# Oxidation enthalpy through a product transition and a melting reactant

## Model and conventions

I follow the reaction

$$\mathrm{M + O_2 \rightarrow MO_2}$$

for a model silicon-like element M with a quartz-like dioxide. I start at $T_0$ = 300 K and want the reaction quantities at $T$ = 1900 K. Two transitions lie between these temperatures:

- the dioxide passes from its α form to its β form at an assumed $T_1$ = 850 K, with an assumed latent heat $L_1$ = 0.8 kJ/mol;
- M melts at an assumed $T_2$ = 1700 K, with an assumed latent heat $L_2$ = 50 kJ/mol.

Every substance is pure and at the standard pressure $p^\circ$ = 1 bar, oxygen is an ideal gas, and the β form persists from $T_1$ to $T$. A latent heat is the heat absorbed by one mole of the substance on heating through its transition, so $L_1$ and $L_2$ are positive. Stoichiometric numbers $\nu_i$ are positive for products and negative for reactants: here $\nu_{\mathrm{MO_2}}=+1$ and $\nu_{\mathrm M}=\nu_{\mathrm{O_2}}=-1$.

Each phase has a Maier-Kelley heat capacity,

$$C_p = a + bT - \frac{c}{T^2},$$

with these assumed coefficients:

| Phase | $a$, J/(mol K) | $b$, J/(mol K²) | $c$, J K/mol |
|---|---|---|---|
| M, solid | 23 | 0.004 | 3.5 × 10⁵ |
| M, liquid | 27 | 0 | 0 |
| O₂, gas | 30 | 0.004 | 1.7 × 10⁵ |
| MO₂, α | 44 | 0.038 | 10⁶ |
| MO₂, β | 59 | 0.01 | 0 |

The reaction enthalpy at $T_0$ is an assumed −910 kJ/mol. For the entropies I use the third-law zero, $S=0$ for a perfect crystal at absolute zero. On that scale the assumed standard entropies at $T_0$ are 19 J/(mol K) for M, 205 J/(mol K) for O₂ and 42 J/(mol K) for α-MO₂. Hence $\Delta_rS(T_0)$ = -182.00 J/(mol K). All numerical results below belong to this model.

## The smooth segments

Between transitions, $(\partial H_i/\partial T)_p=C_{p,i}$ and $(\partial S_i/\partial T)_p=C_{p,i}/T$. I multiply by $\nu_i$ and sum:

$$\frac{d\Delta_rH}{dT}=\Delta_rC_p,\qquad \frac{d\Delta_rS}{dT}=\frac{\Delta_rC_p}{T}.$$

With $\Delta a=\sum_i\nu_ia_i$, and $\Delta b$ and $\Delta c$ formed likewise, a segment from $x$ to $y$ contributes

$$h=\Delta a\,(y-x)+\frac{\Delta b}{2}(y^2-x^2)+\Delta c\left(\frac1y-\frac1x\right),$$

$$s=\Delta a\ln\frac yx+\Delta b\,(y-x)+\frac{\Delta c}{2}\left(\frac1{y^2}-\frac1{x^2}\right).$$

The coefficients belong to particular phases, so I need three sets:

| Segment | Phases of M and MO₂ | $\Delta a$, J/(mol K) | $\Delta b$, J/(mol K²) | $\Delta c$, J K/mol |
|---|---|---|---|---|
| 1: $T_0$ to $T_1$ | solid, α | −9 | 0.0300 | 4.80 × 10⁵ |
| 2: $T_1$ to $T_2$ | solid, β | 6 | 0.00200 | −5.20 × 10⁵ |
| 3: $T_2$ to $T$ | liquid, β | 2 | 0.00600 | −1.70 × 10⁵ |

The integrals over them are:

| Segment | $h$, kJ/mol | $s$, J/(mol K) |
|---|---|---|
| 1 | 3.50 | 4.79 |
| 2 | 7.57 | 6.13 |
| 3 | 2.57 | 1.43 |

## Wrong attempt: the latent heat of M is added

**This section contains the error, and its final values are wrong.**

I heat the system from $T_0$ to $T$ and meet two transitions. Each absorbs heat, so I add each latent heat to the reaction enthalpy and each $L/T$ to the reaction entropy:

$$\Delta_rH^{\text{wrong}}(T)=\Delta_rH(T_0)+h_1+L_1+h_2+L_2+h_3,$$

$$\Delta_rS^{\text{wrong}}(T)=\Delta_rS(T_0)+s_1+\frac{L_1}{T_1}+s_2+\frac{L_2}{T_2}+s_3.$$

This gives $\Delta_rH^{\text{wrong}}$ = -845.55 kJ/mol and $\Delta_rS^{\text{wrong}}$ = -139.30 J/(mol K). From $\Delta_rG=\Delta_rH-T\Delta_rS$ I get $\Delta_rG^{\text{wrong}}$ = -580.89 kJ/mol.

## The symptom

I compare the oxidation of liquid M with that of superheated solid M at the same temperature. For the solid I continue its heat capacity formula above $T_2$, as a further assumption of the model. Subtracting the two reactions leaves melting alone:

$$[\mathrm{M(s)+O_2\rightarrow MO_2}]-[\mathrm{M(l)+O_2\rightarrow MO_2}]=[\mathrm{M(s)\rightarrow M(l)}].$$

The same subtraction applies to the reaction enthalpies and Gibbs energies:

$$\Delta_{\text{fus}}H=\Delta_rH_{\text{s}}-\Delta_rH_{\text{l}},\qquad \Delta_{\text{fus}}G=\Delta_rG_{\text{s}}-\Delta_rG_{\text{l}}.$$

At $T_2$ the wrong attempt places $\Delta_rH_{\text{l}}$ above $\Delta_rH_{\text{s}}$ by $L_2$. It therefore implies $\Delta_{\text{fus}}H(T_2)=-L_2$: melting would release heat. This contradicts the premise that $L_2$ is absorbed.

The Gibbs energy shows the same contradiction at $T$. The reaction with solid M crosses no melting step, so the disputed sign does not enter it. Its value is $\Delta_rG_{\text{s}}(T)$ = -574.97 kJ/mol. Subtracting $\Delta_rG^{\text{wrong}}$ gives a Gibbs energy of fusion of 5.92 kJ/mol. A positive value makes the solid more stable than the liquid above the melting temperature.

I can find the required value without using the oxidation reaction. With $\Delta C=C_{p,\text{l}}-C_{p,\text{s}}$,

$$\Delta_{\text{fus}}H(T)=L_2+\int_{T_2}^{T}\Delta C(t)\,dt,\qquad \Delta_{\text{fus}}S(T)=\frac{L_2}{T_2}+\int_{T_2}^{T}\frac{\Delta C(t)}{t}\,dt,$$

and therefore

$$\Delta_{\text{fus}}G(T)=L_2\left(1-\frac{T}{T_2}\right)+\int_{T_2}^{T}\Delta C(t)\left(1-\frac Tt\right)dt.$$

This is -5.85 kJ/mol, a negative number, as the stable liquid requires.

Continuity of $\Delta_rG$ at $T_2$ does not reveal the slip. Adding both latent terms changes $\Delta_rG$ there by $L_2-T_2(L_2/T_2)=0$, and subtracting both gives zero as well.

## The faulty line

The error is the step

$$\Delta_rH(T_2^+)=\Delta_rH(T_2^-)+L_2\qquad\text{(wrong)}.$$

The heat absorbed by M raises the enthalpy of M. The reaction enthalpy is the enthalpy of the products minus that of the reactants, so a higher reactant enthalpy lowers it. I had used the heat absorbed by a substance as if it were the change in the difference between products and reactants.

The same rule gave the correct sign at $T_1$ because MO₂ is a product with $\nu=+1$. That agreement does not carry over to M.

## Mended derivation

I start from the definition

$$\Delta_rH(T)=\sum_i\nu_iH_i(T).$$

When participant $i$ passes through a transition at $T_i$, its enthalpy rises by $L_i$ and the other enthalpies are continuous. The two phases are in equilibrium at $T_i$, so their molar Gibbs energies are equal and the entropy rises by $L_i/T_i$. The reaction quantities therefore jump by

$$\delta(\Delta_rH)=\nu_iL_i,\qquad \delta(\Delta_rS)=\frac{\nu_iL_i}{T_i}.$$

For the α to β transition the jumps are $+L_1$ and $+L_1/T_1$. For the melting of M they are $-L_2$ and $-L_2/T_2$. Joining them to the smooth segments gives

$$\boxed{\Delta_rH(T)=\Delta_rH(T_0)+h_1+L_1+h_2-L_2+h_3}$$

$$\boxed{\Delta_rS(T)=\Delta_rS(T_0)+s_1+\frac{L_1}{T_1}+s_2-\frac{L_2}{T_2}+s_3}$$

These expressions hold for $T>T_2$ under the stated premises. The values at $T$ are $\Delta_rH$ = -945.55 kJ/mol, $\Delta_rS$ = -198.12 J/(mol K) and $\Delta_rG$ = -569.12 kJ/mol.

I repeat the comparison with superheated solid M. The difference $\Delta_rG_{\text{s}}-\Delta_rG$ is now -5.85 kJ/mol, which agrees with the Gibbs energy of fusion found directly from the properties of M.

The slope gives a second check on the sign. At constant pressure $d\Delta_rG/dT=-\Delta_rS$, so the slope of $\Delta_rG$ against $T$ changes by $-\nu_iL_i/T_i$ at a transition. It falls by $L_1/T_1$ when the product transforms and rises by $L_2/T_2$ when the reactant melts. The wrong attempt makes it fall at both points.

The temperature $T$ runs from $T_2$ = 1700 K to 1900 K in the figure, which shows $\Delta_rG$ for liquid M by the mended and the wrong route and for superheated solid M, with $L_1$ = 0.8 kJ/mol and $L_2$ = 50 kJ/mol held fixed. All three curves start from the same value at $T_2$. The mended curve then climbs more steeply than the one for solid M, while the wrong curve climbs less steeply and falls below it.

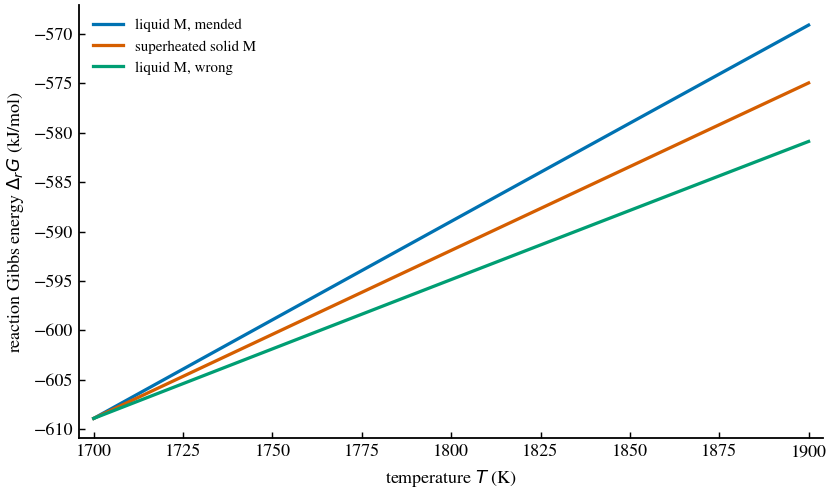

## Size of the error

Replacing $-L_2$ by $+L_2$ shifts the reaction enthalpy by twice the latent heat. For $T>T_2$,

$$\Delta_rH^{\text{wrong}}-\Delta_rH=2L_2,\qquad \Delta_rS^{\text{wrong}}-\Delta_rS=\frac{2L_2}{T_2},$$

$$\Delta_rG^{\text{wrong}}-\Delta_rG=2L_2\left(1-\frac{T}{T_2}\right).$$

The Gibbs energy error tends to zero at $T_2$ and grows in magnitude linearly above it. Its negative sign makes the oxide appear too stable relative to liquid M and oxygen.

To express this as an oxygen pressure, I set the chemical potentials equal across the reaction. With $\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+RT\ln(p/p^\circ)$ and pure condensed phases at $p^\circ$,

$$\ln\frac{p}{p^\circ}=\frac{\Delta_rG}{RT}.$$

The wrong pressure therefore differs from the mended one by the factor

$$\frac{p^{\text{wrong}}}{p}=\exp\left[\frac{2L_2}{R}\left(\frac1T-\frac1{T_2}\right)\right].$$

At $T$ = 1900 K the comparison reads:

| Quantity | Wrong | Mended | Wrong minus mended |
|---|---|---|---|
| $\Delta_rH$, kJ/mol | -845.55 | -945.55 | 100.00 |
| $\Delta_rS$, J/(mol K) | -139.30 | -198.12 | 58.82 |
| $\Delta_rG$, kJ/mol | -580.89 | -569.12 | -11.76 |
| $p/p^\circ$ | 1.07 × 10⁻¹⁶ | 2.26 × 10⁻¹⁶ | −1.19 × 10⁻¹⁶ |

The enthalpy error is 10.6 % of the magnitude of the mended reaction enthalpy. The wrong equilibrium oxygen pressure is 0.475 times the mended one.